# Why random motion of the target does not average out

An electron strikes another electron that is already moving, in a random direction. Since as many targets approach as recede, many people expect the motion to cancel in the average. The figure tests this for free electrons, with exchange left out. The projectile has energy $T_1$ at the collision, the target has kinetic energy $U$, and $d\sigma/dE$ measures how often an energy $E$ is transferred. Cancellation would put every curve on the dashed line.

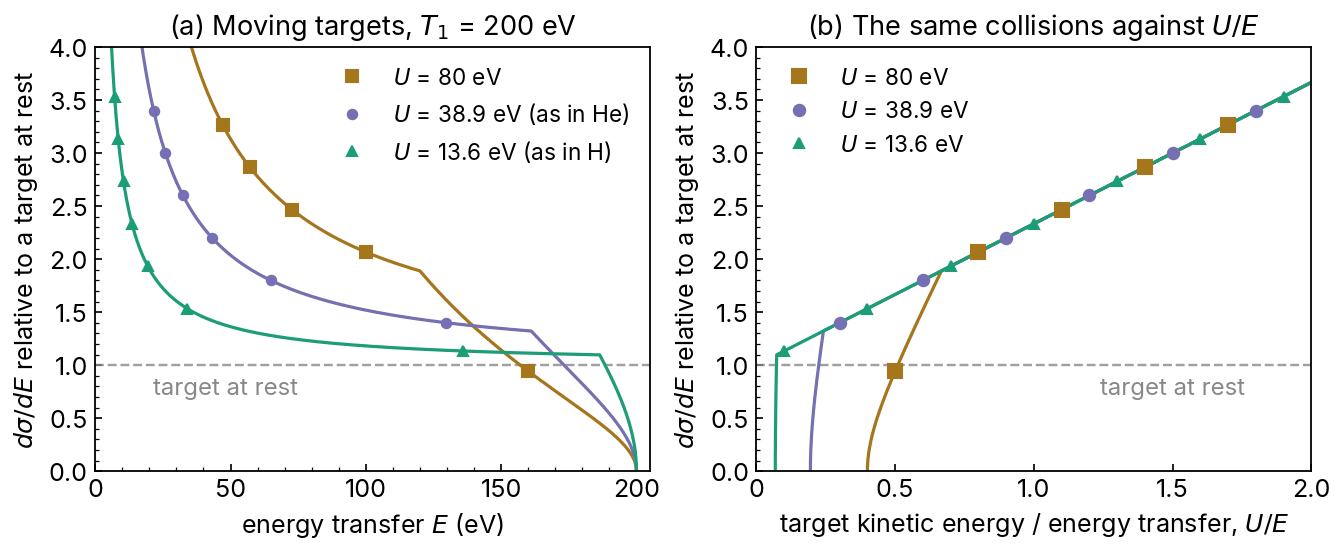

**Step 1: the momentum transfer.** Set the electron mass to 1. A target of velocity $\mathbf v_2$ that receives momentum $\mathbf q$ gains

$$E=\mathbf v_2\cdot\mathbf q+\tfrac12q^2 .$$

At rest, only $q=\sqrt{2E}$ will do. In motion, the direction of $\mathbf v_2$ matters, and $q$ can lie anywhere from $v_2'-v_2$ to $v_2'+v_2$, where $v_2'$ is the target's final speed.

**Step 2: an uneven average.** The Coulomb force weights each interval $dq$ by $1/q^4$. Take $E=U$. The range then runs from $0.41\,v_2$ to $2.41\,v_2$, around the at-rest value $q=v_2$. Relative to that value, the weight is 34 times larger at the lower end and 34 times smaller at the upper end. The gain from gentle collisions far outweighs the loss from hard ones.

**Step 3: the common line.** Averaging over the random directions spreads the single at-rest value of $q$ evenly over a range of width $2v_2$. The mean weight is therefore the integral of $1/q^4$ over the range, divided by $2v_2$. Compared with the at-rest weight, $1/(2E)^2$, it is

$$1+\frac43\,\frac UE .$$

Only the ratio $U/E$ enters, so the three separate curves of panel (a) share one straight line in panel (b). Check the slope: read the line's height at $U/E=1.5$, subtract 1 and divide by 1.5.

**Step 4: the kinks.** The projectile must satisfy energy conservation too. Its speed drops from $v_1$ to $v_1'$, which restricts $q$ to the range from $v_1-v_1'$ to $v_1+v_1'$. This range has width $2v_1'$; the target's has width $2v_2$. In both, the two ends multiply to $2E$, so the narrower range lies inside the wider one and sets the limits.

The projectile takes over when $v_1'$ falls below $v_2$, that is, when it is left with less energy than the target had at the start. Find the kink in the olive curve in panel (a) and subtract its $E$ from 200 eV: you recover that curve's $U$.

**Step 5: the fall to zero.** Beyond the kink, the valuable small-$q$ collisions are cut away. The integral shrinks, but the divisor stays $2v_2$. At $E=T_1$ the projectile would stop completely, $v_1'=0$, and the allowed range has no width left. Every curve therefore drops through the dashed line on its way to zero, and the olive one, with the fastest targets, does so first.

Random motion thus favours small energy transfers and suppresses those close to $T_1$. The directions are balanced, but the collisions they permit are not equally likely.